# Which $N_c$ applies to tensile Si on relaxed SiGe when the Δ valleys split?

**Question.** I have a coherent (001) silicon layer in biaxial tension on relaxed Si$_{1-x}$Ge$_x$ with $x$ = 0.3, held at 77 K. For unstrained silicon I use one effective density of states $N_c$ that covers six equivalent Δ valleys. In the strained layer they split into a pair (Δ2) and a group of four (Δ4), while the masses in my model stay the same. Which $N_c$ do I put into $n=N_c\,e^{-(E_c-E_F)/k_BT}$, from which edge is $E_c$ counted, and what changes if Δ4 is the lower group?

---

**Answer.** Count $E_c$ from the lower of the two edges. With $D\ge 0$ the distance between the edges, and $N_0$ the unstrained value at the same temperature,

$$\frac{N_c}{N_0}=\frac{1+2e^{-D/k_BT}}{3}\ \ (\Delta_2\text{ lower}),\qquad \frac{N_c}{N_0}=\frac{2+e^{-D/k_BT}}{3}\ \ (\Delta_4\text{ lower}).$$

The premises are parabolic valleys with unchanged masses, a three-dimensional electron gas and Boltzmann occupation. In your layer Δ2 is lower, and the model below gives a ratio of 0.333. The following problems build this up, each with its solution.

## Problem 1: one valley

A valley with edge $E_v$ has longitudinal mass $m_l$ and two equal transverse masses $m_t$. Find its electron density for Boltzmann occupation, with two spin states per wavevector.

**Solution.** Measure the wavevector $\mathbf q$ from the valley minimum, along the principal axes:

$$E=E_v+\frac{\hbar^2}{2}\left(\frac{q_1^2}{m_l}+\frac{q_2^2+q_3^2}{m_t}\right).$$

The density per unit volume is

$$n_v=2\int\frac{d^3q}{(2\pi)^3}\,e^{-(E-E_F)/k_BT}.$$

In the parabolic model the integrals run over all $\mathbf q$. The exponential factorises, and each direction with mass $m$ contributes

$$\int_{-\infty}^{\infty}e^{-\hbar^2q^2/(2mk_BT)}\,dq=\frac{\sqrt{2\pi mk_BT}}{\hbar}.$$

Multiplying the three factors gives

$$n_v=N_v\,e^{-(E_v-E_F)/k_BT},\qquad N_v=2\left(\frac{k_BT}{2\pi\hbar^2}\right)^{3/2}\sqrt{m_l}\,m_t .$$

The orientation of the ellipsoid has dropped out. Valleys along $x$, $y$ and $z$ therefore share the same $N_v$, and strain enters through their edges $E_v$.

## Problem 2: six valleys, split in two groups

Find $N_c/N_0$ for both orders of the groups.

**Solution.** Without strain all six edges coincide, so $N_0=6N_v$. Write $u=D/k_BT$ and define the strained $N_c$ by

$$n=N_c\,e^{-(E_{\rm low}-E_F)/k_BT},$$

where $E_{\rm low}$ is the lower edge.

If Δ2 is lower, two valleys start at $E_{\rm low}$ and four at $E_{\rm low}+D$. Adding their densities,

$$n=\left(2N_v+4N_v e^{-u}\right)e^{-(E_{\rm low}-E_F)/k_BT}.$$

The bracket is $N_c$. Division by $6N_v$ yields

$$r_2=\frac{1+2e^{-u}}{3}.$$

If Δ4 is lower, the numbers 2 and 4 trade places:

$$r_4=\frac{4+2e^{-u}}{6}=\frac{2+e^{-u}}{3}.$$

The masses cancel in both ratios because every valley carries the same $N_v$. The share of electrons in the upper group follows from the same sums. For Δ2 lower it is

$$f_4=\frac{4e^{-u}}{2+4e^{-u}}=\frac{2e^{-u}}{1+2e^{-u}}.$$

## Problem 3: limits and the choice of edge

Find the ratios for small and large splitting. Then find what replaces $N_c$ if the energy is counted from the upper edge.

**Solution.** At $u=0$ both ratios equal 1, as they must for six equivalent valleys. To first order in $u$,

$$r_2\approx 1-\frac{2u}{3},\qquad r_4\approx 1-\frac{u}{3}.$$

For $u\to\infty$ the upper group empties, and the ratios tend to the share of valleys in the lower group:

$$r_2\to\frac13,\qquad r_4\to\frac23 .$$

Both derivatives, $-2e^{-u}/3$ and $-e^{-u}/3$, are negative, so each ratio falls steadily between its limits.

Both curves start at 1 and drop mostly within the first few $k_BT$ of splitting, then level off at $2/3$ for Δ4 lower and at $1/3$ for Δ2 lower. Plotted is $N_c/N_0$ against $u=D/k_BT$, with $E_c$ counted from the lower edge and the valley masses unchanged.

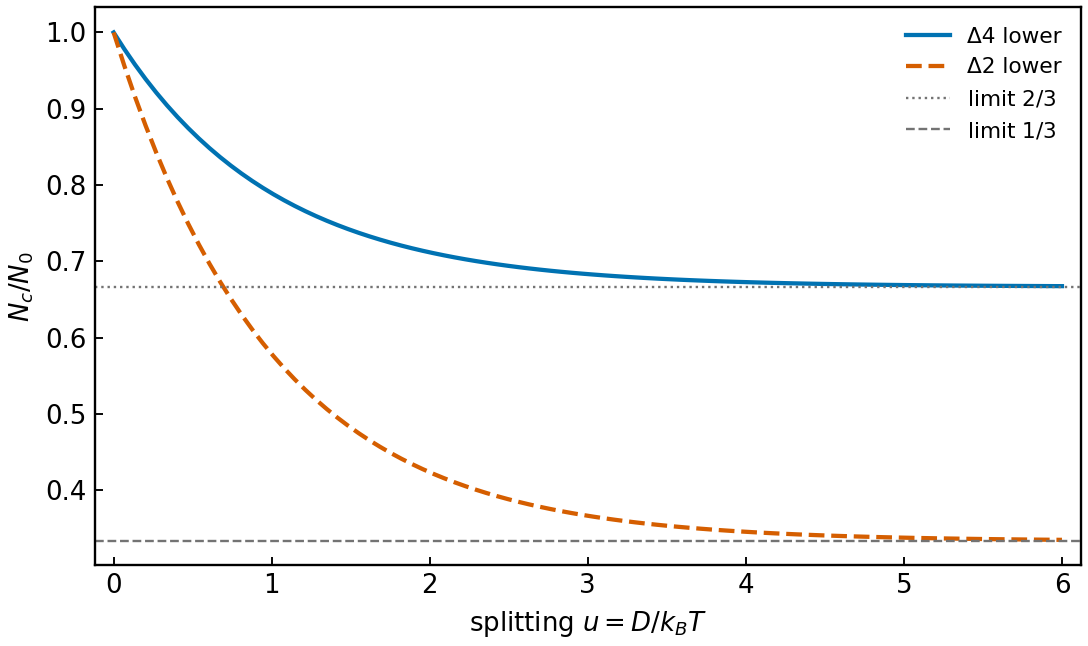

Now let Δ2 be lower and count from $E_{\rm up}=E_{\rm low}+D$. The same density reads

$$n=N_c'\,e^{-(E_{\rm up}-E_F)/k_BT},\qquad N_c'=N_c\,e^{u}=4N_v+2N_ve^{u}.$$

This prefactor grows with the splitting, while $N_c$ falls. Both describe the same electrons. An error enters when $N_c$ is combined with the upper edge, or $N_c'$ with the lower one: the density is then wrong by a factor $e^{-u}$ or $e^{u}$.

## Problem 4: does a smaller $N_c$ mean fewer electrons?

Compare strained and unstrained layers (a) at equal electron density and (b) at equal distance of $E_F$ from the mean valley energy $\bar E=(2E_2+4E_4)/6$. Here $E_2$ and $E_4$ are the edges of the two groups.

**Solution.** (a) Let $d=E_{\rm low}-E_F$ in the strained layer and $d_0$ be the corresponding distance in the unstrained one. Equal densities require

$$rN_0e^{-d/k_BT}=N_0e^{-d_0/k_BT}\quad\Rightarrow\quad d_0-d=-k_BT\ln r .$$

Here $r$ is $r_2$ or $r_4$. Since $r<1$ for $D>0$, the Fermi level lies closer to the lowest edge in the strained layer.

(b) Let $s=(E_4-E_2)/k_BT$, which is positive for Δ2 lower and negative for Δ4 lower. The definition of the mean gives

$$E_2=\bar E-\tfrac23sk_BT,\qquad E_4=\bar E+\tfrac13sk_BT .$$

At fixed $\bar E-E_F$ the ratio of strained to unstrained density is

$$G(s)=\frac{e^{2s/3}+2e^{-s/3}}{3},\qquad G'(s)=\frac29\left(e^{2s/3}-e^{-s/3}\right).$$

The derivative has the sign of $s$, so $G$ has its minimum $G(0)=1$. For small splitting, $G\approx1+s^2/9$.

Thus the density rises in comparison (b) although $N_c$ falls. The lowered edge increases the Boltzmann factor by more than the prefactor loses. A change of $N_c$ alone does not fix the change of $n$; the position of the edge relative to $E_F$ is needed too.

## Problem 5: a bound on the Boltzmann error

Let $z=e^{-(E_{\rm low}-E_F)/k_BT}$. Bound the error made by replacing Fermi–Dirac with Boltzmann occupation.

**Solution.** The volume enclosed by a constant-energy ellipsoid grows as the $3/2$ power of the energy above the valley edge. The density of states therefore grows as its square root. Let $y$ be that energy divided by $k_BT$. For a valley at the lower edge,

$$n_v=N_v\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt y\,dy}{e^{y}/z+1}.$$

The prefactor is fixed by Problem 1, because $\int_0^\infty\sqrt y\,e^{-y}dy=\sqrt\pi/2$. With $b=ze^{-y}$ the occupation is

$$\frac{b}{1+b}=b-\frac{b^2}{1+b},$$

which lies between $b-b^2$ and $b$. Integration of the $b^2$ term brings a factor $2^{-3/2}$, hence

$$N_vz\left(1-\frac{z}{2^{3/2}}\right)<n_v<N_vz .$$

An upper valley obeys the same bounds with the smaller quantity $ze^{-u}$ in place of $z$. Summed over all six valleys, the Boltzmann density is too high by a fraction of itself that is less than $z/2^{3/2}$.

## Problem 6: splitting from biaxial strain

A coherent (001) layer has in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=e$, no shear strain and a stress-free surface. Find $D$ and the order of the valleys.

**Solution.** Tensile strain counts as positive. In linear elasticity, zero normal stress along $z$ means

$$C_{11}\varepsilon_{zz}+2C_{12}e=0\quad\Rightarrow\quad \varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}e .$$

In linear deformation-potential theory, a Δ valley along cube axis $i$ shifts by

$$\delta E_i=\Xi_d(\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz})+\Xi_u\varepsilon_{ii}.$$

The $\Xi_d$ term is common to all six valleys and cancels in their differences. The Δ2 valleys lie along $z$, and the Δ4 valleys lie along $x$ and $y$. Therefore

$$E_4-E_2=\Xi_u(e-\varepsilon_{zz})=\Xi_u e\left(1+\frac{2C_{12}}{C_{11}}\right).$$

For positive $\Xi_u$, $C_{11}$ and $C_{12}$, this difference has the sign of $e$. Tension puts Δ2 below Δ4, and compression reverses the order. In either case $D=|E_4-E_2|$.

## Problem 7: your layer at 77 K

Evaluate the splitting, $N_c/N_0$ and the Fermi-level shift for Si on relaxed Si$_{1-x}$Ge$_x$ with $x$ = 0.3. Take $E_F$ to lie 30 meV below the lower edge.

**Solution.** The elastic constants of silicon are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018, temperature not stated). The model uses them at 77 K.

The remaining inputs are assumed model parameters:

- a relaxed lattice constant $a(x)=a_{\rm Si}(1+\beta x)$ with assumed $\beta$ = 0.04, so that $e=\beta x$;
- an assumed deformation potential $\Xi_u$ = 9 eV;
- assumed masses $m_l$ = 0.9 and $m_t$ = 0.2 in units of the free-electron mass.

**Strain and splitting.** The in-plane strain is $e$ = 1.20 %, and the normal strain is $\varepsilon_{zz}$ = −0.926 %. Problem 6 then gives $D$ = 191 meV, with Δ2 lower. The thermal energy is $k_BT$ = 6.64 meV, so $u$ = 28.8.

**Density of states.** Problem 2 gives

| Quantity | Value |
|---|---|
| $e^{-u}$ | 2.98 × 10⁻¹³ |
| $N_c/N_0$ | 0.333 |
| excess of $N_c/N_0$ over $1/3$ | 1.99 × 10⁻¹³ |
| share of electrons in Δ4 | 5.96 × 10⁻¹³ |
| $N_0$ (cm$^{-3}$) | 3.71 × 10¹⁸ |
| $N_c$ (cm$^{-3}$) | 1.24 × 10¹⁸ |

The two absolute densities depend on the assumed masses; their ratio does not. The ratio does depend on the assumed $\Xi_u$ and $\beta$ through $D$, but weakly here. With half the splitting, the excess over $1/3$ would still be just 3.64 × 10⁻⁷.

**How much strain is needed?** Ask that $N_c$ exceed $N_0/3$ by at most a fraction $\eta$ = 0.01 of $N_0/3$. This requires $2e^{-u}\le\eta$, or

$$D\ge k_BT\ln\frac{2}{\eta},\qquad e\ge\frac{k_BT\ln(2/\eta)}{\Xi_u(1+2C_{12}/C_{11})}.$$

At 77 K the model needs a tensile strain of at least 0.220 %, which corresponds to $x$ = 0.0551. Your composition lies above this threshold.

**Fermi level.** At equal electron density, Problem 4 gives $d_0-d$ = 7.29 meV. The stated $d$ = 30 meV in the strained layer thus corresponds to $d_0$ = 37.3 meV in the unstrained one. The electron density is $n=N_cz$ = 1.35 × 10¹⁶ cm$^{-3}$.

**Occupation check.** Here $z$ = 0.0109, so Problem 5 limits the Boltzmann overestimate to less than 0.385 % of the calculated density. For the unstrained layer at the same density the corresponding $z$ is smaller by the factor $r_2$, and the bound is tighter still.

For your calculation, use **$N_c=N_0/3$ with $E_c$ at the Δ2 edge**, where $N_0$ is the six-valley value at 77 K. If compression produced the same $D$ with Δ4 lower, the ratio would be 0.667 and $E_c$ would be the Δ4 edge.